# Soft saturation from two independent site types

## 1. Premises and conventions

A flat surface is exposed to one precursor pulse of an atomic layer deposition (ALD) cycle. The pulse starts at time $t=0$.

- **P1, sites.** The surface carries $n_s$ adsorption sites per unit area. A fraction $f_1>0$ is of type 1 and a fraction $f_2>0$ of type 2, with $f_1+f_2=1$. These numbers stay constant during the pulse.
- **P2, self-limitation.** A site is either empty or filled by one molecule. A filled site takes up nothing more and does not empty again. All sites are empty at $t=0$.
- **P3, independence.** An adsorbate stays on the site where it reacted. The state of one site has no effect on the reactivity of another.
- **P4, gas.** The precursor is an ideal gas of molecular mass $m$, with a Maxwell velocity distribution at constant temperature $T$. Its partial pressure $p(t)$ is prescribed, uniform over the surface and unaffected by the uptake.
- **P5, reaction.** Each site, of either type, receives the molecules that strike an area $1/n_s$. A molecule striking an empty site of type $i$ reacts with a constant mean probability $s_i$, where $0<s_2<s_1\le 1$. Molecules that do not react return to the gas.
- **P6, averaging.** Coverages are mean values over many sites and are treated as continuous variables.

Type 1 is called fast and type 2 slow. Let $\theta_i$ be the filled fraction of the sites of type $i$. The total coverage $\theta$ and the **residual** $u$, the fraction of all sites still empty, are

$$\theta=f_1\theta_1+f_2\theta_2,\qquad u=1-\theta .$$

The **exposure** is the time integral of the partial pressure,

$$X(t)=\int_0^t p(t')\,dt' , \tag{1}$$

measured in Pa s. Rate constants refer to unit exposure and are measured in 1/(Pa s). The symbol $\ln$ denotes the natural logarithm and $k_B$ the Boltzmann constant.

## 2. Rate constants from the gas flux

Let $v$ be the velocity component towards the surface. By P4 the number density of the gas is $p/k_BT$, and $v$ has a Gaussian distribution of variance $k_BT/m$.

Molecules with a given $v>0$ reach the surface within $dt$ if they start within a distance $v\,dt$. The number of impacts per unit area and time is therefore

$$\Phi=\frac{p}{k_BT}\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/2k_BT}\,dv .$$

Substituting $mv^2/2k_BT$ as the variable gives $\int_0^\infty v\,e^{-mv^2/2k_BT}dv=k_BT/m$. Hence

$$\Phi=\frac{p}{\sqrt{2\pi m k_BT}} . \tag{2}$$

By P5 one site is struck at the rate $\Phi/n_s$. An empty site of type $i$ thus fills with probability $s_i\Phi\,dt/n_s$ in the interval $dt$. Writing this probability as $k_i\,p\,dt$ defines the rate constants:

$$k_i=\frac{s_i}{n_s\sqrt{2\pi m k_BT}},\qquad r\equiv\frac{k_1}{k_2}=\frac{s_1}{s_2}>1 . \tag{3}$$

Since $T$ and $s_i$ are constant, each $k_i$ is constant during the pulse.

## 3. The saturation curve

**Balance for one type.** A fraction $1-\theta_i$ of the sites of type $i$ is empty, and each of these fills at the rate $k_ip$. P2 excludes a loss term. P3 excludes transfer between the types and any dependence of $k_i$ on coverage. So

$$\frac{d\theta_i}{dt}=k_i\,p(t)\,(1-\theta_i),\qquad \theta_i(0)=0 . \tag{4}$$

The two equations are uncoupled.

**Integration.** Divide by $1-\theta_i$ and use $dX=p\,dt$:

$$\int_0^{\theta_i}\frac{d\theta'}{1-\theta'}=k_i\int_0^t p\,dt'\quad\Longrightarrow\quad -\ln(1-\theta_i)=k_iX .$$

Therefore

$$\theta_i=1-e^{-k_iX}. \tag{5}$$

Two pulses of different shape and equal $X$ give the same coverages.

**Sum over types.** With $f_1+f_2=1$, the residual is $u=f_1(1-\theta_1)+f_2(1-\theta_2)$. Inserting (5) gives

$$\boxed{\,1-\theta=u(X)=f_1e^{-k_1X}+f_2e^{-k_2X}\,} \tag{6}$$

Equation (6) holds under P1–P6 for any ratio $r$. Its two terms are denoted $u_i=f_ie^{-k_iX}$; each is the number of empty sites of type $i$ divided by the number of all sites.

**Balance of molecules.** An incident molecule meets an empty site of type $i$ with probability $u_i$. The sticking coefficient of the whole surface is then

$$S(X)=s_1u_1+s_2u_2 .$$

By (2) and (3), the number of molecules taken up per unit area at unlimited exposure is

$$\int_0^\infty\frac{S\,dX}{\sqrt{2\pi mk_BT}}=n_s\sum_i f_i\int_0^\infty k_ie^{-k_iX}dX=n_s .$$

This is one molecule per site, as P2 requires. The saturated amount is independent of both rate constants.

## 4. Shape of the curve

### The local decay constant falls

Define the local decay constant $\kappa=-d\ln u/dX$ and the weights $w_i=u_i/u$. The weights give the composition of the sites still empty, and $w_1+w_2=1$. From $du_i/dX=-k_iu_i$,

$$\kappa=w_1k_1+w_2k_2 . \tag{7}$$

Thus $k_2<\kappa<k_1$. At $X=0$ the weights equal the site fractions, so

$$\kappa(0)=\bar k\equiv f_1k_1+f_2k_2 .$$

The quotient rule gives $dw_i/dX=w_i(\kappa-k_i)$. Differentiating (7),

$$\frac{d\kappa}{dX}=\kappa^2-w_1k_1^2-w_2k_2^2 .$$

Expand $\kappa^2$ and use $w_i^2-w_i=-w_1w_2$, valid for both $i$:

$$\frac{d\kappa}{dX}=-w_1w_2\,(k_1-k_2)^2<0 . \tag{8}$$

The fast sites are used up first, so the remaining empty sites react more slowly on average as the pulse proceeds.

By (8), $\ln u$ is strictly convex in $X$. A strictly convex function lies above its tangent. The tangent at $X=0$ is $-\bar kX$, so

$$u(X)>e^{-\bar kX}\qquad (X>0). \tag{9}$$

A surface with a single site type and the same initial slope $d\theta/dX=\bar k$ is closer to saturation at every positive exposure.

### Crossover and tail

The ratio of empty fast sites to empty slow sites is

$$\rho(X)=\frac{u_1}{u_2}=\frac{f_1}{f_2}\,e^{-(k_1-k_2)X}. \tag{10}$$

It decreases monotonically to zero. If $f_1>f_2$, it passes through 1 at the crossover exposure

$$X_c=\frac{\ln(f_1/f_2)}{k_1-k_2}, \tag{11}$$

where $w_1=w_2=1/2$ and $\kappa=(k_1+k_2)/2$. If $f_1\le f_2$, the slow sites form the majority of the empty sites at every $X>0$.

Taking the factor $u_2$ out of (6) gives $u=u_2(1+\rho)$, or

$$\ln u=\ln f_2-k_2X+\ln(1+\rho). \tag{12}$$

The last term vanishes as $X\to\infty$. So $\ln u$ approaches a straight line of slope $-k_2$ and intercept $\ln f_2$, and $\kappa\to k_2$.

This line fixes $k_2$ and $f_2$. The initial slope then fixes $k_1=(\bar k-f_2k_2)/(1-f_2)$. The curve $u(X)$ therefore determines all three independent parameters.

### The sloping plateau

For $x>0$, Taylor's theorem gives $x-x^2/2<1-e^{-x}<x$. Apply this to the slow sites, with $x=k_2X$:

$$\theta=f_1+f_2k_2X-E,\qquad 0<E<f_1e^{-k_1X}+\tfrac12 f_2(k_2X)^2 . \tag{13}$$

The remainder $E$ is small compared with the linear term when

$$k_2X\ll1\quad\text{and}\quad f_1e^{-k_1X}\ll f_2k_2X .$$

Both conditions can be met if $r$ is large enough. To see this, take $X=(k_1k_2)^{-1/2}$. Then $k_2X=r^{-1/2}$, and the ratio of the two sides of the second condition is $(f_1/f_2)\sqrt r\,e^{-\sqrt r}$. Both tend to zero as $r\to\infty$ at fixed site fractions.

At fixed site fractions and sufficiently large $r$, which includes $f_1k_1\gg f_2k_2$, the curve thus has three parts:

1. A rise to about $f_1$ on the exposure scale $1/k_1$.
2. A plateau near $f_1$ with the slope $f_2k_2$, far below the initial slope $\bar k$.
3. An exponential approach to 1 on the exposure scale $1/k_2$.

This sequence, a rapid rise followed by a slow approach to a finite limit, is what **soft saturation** means here.

## 5. Exposure needed for a given residual

Fix a target residual $\varepsilon$ with $0<\varepsilon<1$, and define $X_\varepsilon$ by $u(X_\varepsilon)=\varepsilon$. By (6), $u$ is continuous and falls strictly from 1 to 0. So $X_\varepsilon$ exists and is unique, and every larger exposure leaves a smaller residual.

### Target below the slow fraction: lower bound

Let $\varepsilon<f_2$. Filling all the fast sites would still leave the residual $f_2$, so some slow sites must fill as well.

Let $X_0$ be the exposure at which the slow term by itself equals the target:

$$f_2e^{-k_2X_0}=\varepsilon\quad\Longrightarrow\quad X_0=\frac{1}{k_2}\ln\frac{f_2}{\varepsilon}>0 . \tag{14}$$

At this exposure $u=\varepsilon+u_1(X_0)>\varepsilon$. Since $u$ decreases, $X_\varepsilon>X_0$, whatever the value of $k_1$.

### Correction from the fast sites

Write $X_\varepsilon=X_0+y/k_2$ with $y>0$. By (14) and $k_1=rk_2$,

$$e^{-k_2X_\varepsilon}=\frac{\varepsilon}{f_2}\,e^{-y},\qquad e^{-k_1X_\varepsilon}=\left(\frac{\varepsilon}{f_2}\right)^{r}e^{-ry}.$$

Insert these in (6), set $u=\varepsilon$ and divide by $\varepsilon$:

$$e^{-y}+\delta\,e^{-ry}=1,\qquad \delta\equiv\frac{f_1}{f_2}\left(\frac{\varepsilon}{f_2}\right)^{r-1}. \tag{15}$$

Comparison with (10) shows that $\delta=\rho(X_0)=u_1(X_0)/\varepsilon$. It is the fast-site residual at $X_0$ in units of the target.

Multiply (15) by $e^{y}$ and take the logarithm:

$$y=\ln\!\left[1+\delta\,e^{-(r-1)y}\right]. \tag{16}$$

Because $r>1$, the right side decreases with $y$. Replacing $y$ there by 0 gives the upper bound $y<\ln(1+\delta)$. Replacing $y$ there by this upper bound gives a lower bound. Together,

$$\ln\!\left[1+\frac{\delta}{(1+\delta)^{r-1}}\right]<y<\ln(1+\delta). \tag{17}$$

Divided by $\delta$, both bounds tend to 1 as $\delta\to0$ at fixed $r$. The leading correction to $X_0$ is therefore $\delta/k_2$.

**Check for $r=2$.** With $q=e^y$, equation (15) becomes $q^2-q-\delta=0$. Its positive root is $q=\tfrac12\left(1+\sqrt{1+4\delta}\right)>1$. Since $q=1+\delta/q$, it obeys $1+\delta/(1+\delta)<q<1+\delta$, which is (17) for this case.

### Result

Under P1–P6, for $\varepsilon<f_2$,

$$X_0<X_\varepsilon<X_+\equiv X_0+\frac{\ln(1+\delta)}{k_2}. \tag{18}$$

With $\ln(1+\delta)<\delta$, the relative error of $X_0$ is bounded by

$$0<\frac{X_\varepsilon-X_0}{X_0}<\frac{\delta}{\ln(f_2/\varepsilon)} . \tag{19}$$

Hence

$$\boxed{\,X_\varepsilon\simeq\frac{1}{k_2}\ln\frac{f_2}{\varepsilon}\qquad\text{for }\varepsilon<f_2,\quad \delta\ll\ln\frac{f_2}{\varepsilon}\,} \tag{20}$$

The condition on $\delta$ gives the phrase "the fast sites are full" its quantitative meaning. Their residual has to be compared with the target $\varepsilon$.

By (15), $\delta\to0$ in two limits: $r\to\infty$ at fixed $\varepsilon<f_2$, and $\varepsilon\to0$ at fixed $r>1$. Solving (15) for $\varepsilon$ shows that $\delta$ stays at or below a chosen tolerance $\delta_*$ when

$$\varepsilon\le\varepsilon_*=f_2\left(\frac{\delta_*f_2}{f_1}\right)^{1/(r-1)} . \tag{21}$$

The inequality $\varepsilon<f_2$ by itself does not ensure (20). As $\varepsilon\to f_2$ at fixed $r$, $X_0$ tends to zero, whereas $X_\varepsilon$ tends to a positive value because $u(0)=1>f_2$.

### Target above the slow fraction

Let $f_2<\varepsilon<1$. Equation (6) gives

$$f_1e^{-k_1X_\varepsilon}=\varepsilon-f_2e^{-k_2X_\varepsilon}>\varepsilon-f_2 ,$$

so that

$$X_\varepsilon<X_f\equiv\frac{1}{k_1}\ln\frac{f_1}{\varepsilon-f_2}. \tag{22}$$

It follows that $e^{-k_2X_\varepsilon}>e^{-k_2X_f}$. Using this in the same equation gives

$$X_\varepsilon>\frac{1}{k_1}\ln\frac{f_1}{\varepsilon-f_2e^{-k_2X_f}} . \tag{23}$$

At fixed $\varepsilon$ and site fractions, $k_2X_f$ is proportional to $1/r$. The ratio of the bounds (22) and (23) therefore tends to 1 as $r\to\infty$.

At fixed site fractions and sufficiently large $r$, the scale of the required exposure thus changes from $1/k_1$ to $1/k_2$ as the target is lowered through $f_2$.

## 6. Consequences

**Cost of a decade.** Differentiating $\ln u(X_\varepsilon)=\ln\varepsilon$ gives

$$\frac{dX_\varepsilon}{d\ln(1/\varepsilon)}=\frac{1}{\kappa(X_\varepsilon)} .$$

By (8), each further tenfold reduction of the residual costs more exposure than the one before. Since $\kappa\to k_2$, the cost approaches

$$\Delta X_{10}=\frac{\ln 10}{k_2}. \tag{24}$$

**Number and reactivity of the slow sites.** $X_0$ is inversely proportional to $k_2$ and logarithmic in $f_2$. Doubling $k_2$ halves it. Halving $f_2$ lowers it by $(\ln2)/k_2$, provided $\varepsilon<f_2/2$. Raising $k_1$ cannot bring $X_\varepsilon$ below $X_0$.

**Extrapolation from the initial slope.** A single exponential with the decay constant $\bar k$ reaches the target at

$$X_s=\frac{1}{\bar k}\ln\frac1\varepsilon . \tag{25}$$

By (9), $u(X_s)>\varepsilon$, so $X_s$ is too small. From (14) and (25),

$$\frac{X_0}{X_s}=(f_1r+f_2)\,\frac{\ln(f_2/\varepsilon)}{\ln(1/\varepsilon)} , \tag{26}$$

which tends to $f_1r+f_2$ as $\varepsilon\to0$.

**Doubling the exposure.** By (6), the coverage gained on going from $X$ to $2X$ is

$$G=u(X)-u(2X)=u_1\left(1-e^{-k_1X}\right)+u_2\left(1-e^{-k_2X}\right).$$

The first bracket exceeds the second, so

$$u(X)<\frac{G}{1-e^{-k_2X}} . \tag{27}$$

A measured gain bounds the residual if $k_2$ is known. Without that knowledge a small gain does not establish saturation: for $k_1X\to\infty$ and $k_2X\to0$, the gain tends to zero while the residual tends to $f_2$.

**Growth per cycle.** Add one premise.

- **P7, cycle.** The co-reactant step converts each adsorbate into the same amount of film. It restores an empty surface with the same $n_s$, $f_i$ and $s_i$.

The growth per cycle is then $g=g_{\rm sat}\,\theta$, where $g_{\rm sat}$ is its value at full coverage. From $d\theta/dX=\kappa u$, its sensitivity to the exposure is

$$\sigma\equiv\frac{d\ln g}{d\ln X}=\frac{\kappa Xu}{1-u}.$$

By (7) and (10), $\kappa=k_2(1+r\rho)/(1+\rho)$, and $\rho(X_\varepsilon)<\delta$. Where (20) holds and also $r\delta\ll1$, the sensitivity at the target is therefore

$$\sigma\simeq\frac{\varepsilon}{1-\varepsilon}\,\ln\frac{f_2}{\varepsilon}. \tag{28}$$

## 7. Numerical illustration: terrace and step sites on a ruthenium film

**Model.** The film is represented by a flat surface with terrace sites and step sites that obey P1–P7. The terrace sites are assumed to be the fast type and the step sites the slow type. This assignment and the parameters below are assumptions, so the results belong to the model and are not measured properties of ruthenium.

| Assumed parameter | Value |
|---|---|
| Site density $n_s$ | 2 × 10¹⁴ cm⁻² |
| Step-site fraction $f_2$ | 0.1 |
| Reaction probability on terraces, $s_1$ | 0.01 |
| Reaction probability at steps, $s_2$ | 0.0005 |
| Precursor mass $m$ | 300 amu |

The pulse has a constant partial pressure of 2 Pa at 550 K, so its length is $t=X/p$. The target residual is $\varepsilon$ = 0.001.

**Rate constants.** Equation (2) gives a flux of 1.30 × 10¹⁸ cm⁻² s⁻¹. Equation (3) gives $k_1$ = 32.4 (Pa s)⁻¹ and $k_2$ = 1.62 (Pa s)⁻¹, with $r$ = 20.

The terrace fraction is $f_1$ = 0.90, and the initial decay constant is $\bar k$ = 29.4 (Pa s)⁻¹. By (11), empty step sites outnumber empty terrace sites beyond $X_c$ = 0.0713 Pa s.

**Saturation curve**, from (5), (6) and (7):

| $X$ (Pa s) | Terraces, $\theta_1$ | Steps, $\theta_2$ | Residual $u$ | $\kappa/k_2$ |
|---|---|---|---|---|
| 0.03 | 0.6220 | 0.0475 | 0.435 | 15.8 |
| 0.1 | 0.9610 | 0.1497 | 0.120 | 6.56 |
| 0.3 | 0.9999 | 0.3852 | 0.0615 | 1.02 |
| 1 | 1.0000 | 0.8024 | 0.0198 | 1 |
| 3 | 1.0000 | 0.9923 | 7.71 × 10⁻⁴ | 1 |

In the third row the terraces are filled to better than one part in a thousand, while more than half of the step sites are empty.

**Required exposure.** The table compares the bounds (18) with the numerical root $X_\varepsilon$ of $u(X)=\varepsilon$.

| $\varepsilon$ | $\delta$ | $X_0$ (Pa s) | $X_\varepsilon$ (Pa s) | $X_+$ (Pa s) |
|---|---|---|---|---|
| 0.09 | 1.22 | 0.06497 | 0.1384 | 0.5556 |
| 0.07 | 0.0103 | 0.2200 | 0.2253 | 0.2262 |
| 0.01 | 9.00 × 10⁻¹⁹ | 1.420 | 1.420 | 1.420 |
| 0.001 | 9.00 × 10⁻³⁸ | 2.840 | 2.840 | 2.840 |

In the first row $\delta>1$, the condition of (20) is violated, and the root is 2.13 times $X_0$. In the last two rows the root and both bounds agree to all figures shown. By (21), a tolerance $\delta_*$ = 0.001 is met for every target up to $\varepsilon_*$ = 0.0619.

**Single-exponential estimate.** For the target 0.001, equation (25) gives $X_s$ = 0.235 Pa s. By (6) the residual at that exposure is 0.0687, or 69 times the target. Doubling this exposure adds a coverage of 0.0221, less than half of what is missing.

A bend near $X_c$ = 0.0713 Pa s takes the residual $u$ from the steep terrace term $u_1$ over to the shallow step term $u_2$, as the logarithmic plot against exposure shows for $f_2$ = 0.1, $k_2$ = 1.62 (Pa s)⁻¹ and $r$ = 20. The single exponential $e^{-\bar kX}$ starts with the same slope as $u$ but misses this bend. Where it reaches the target, at $X_s$, the residual is still close to $u_2$ and falls only slowly.

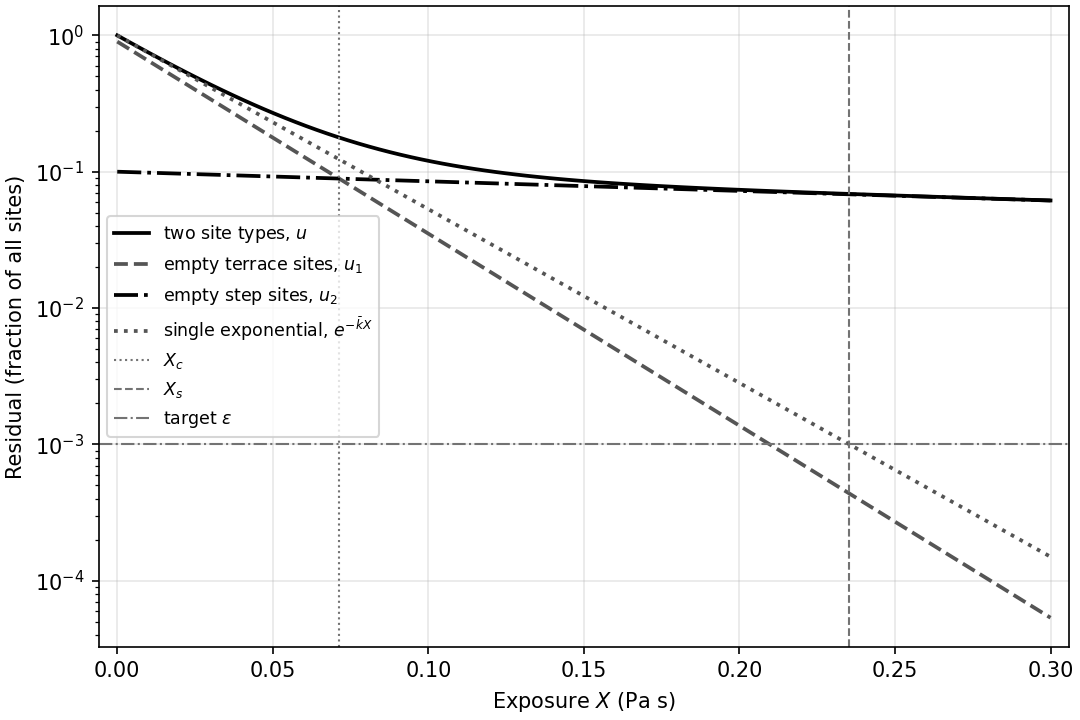

**Two-site result.** Equation (20) gives $X_\varepsilon$ = 2.84 Pa s, which is 12.1 times the single-exponential estimate. At this exposure the sensitivity (28) of the growth per cycle is $\sigma$ = 0.00461.

The pulse must last 1.42 s, and by (24) each further decade of residual adds 0.710 s. The terraces reach $1-\theta_1=\varepsilon$ after 0.106 s, so the pulse length of the model is set by its step sites.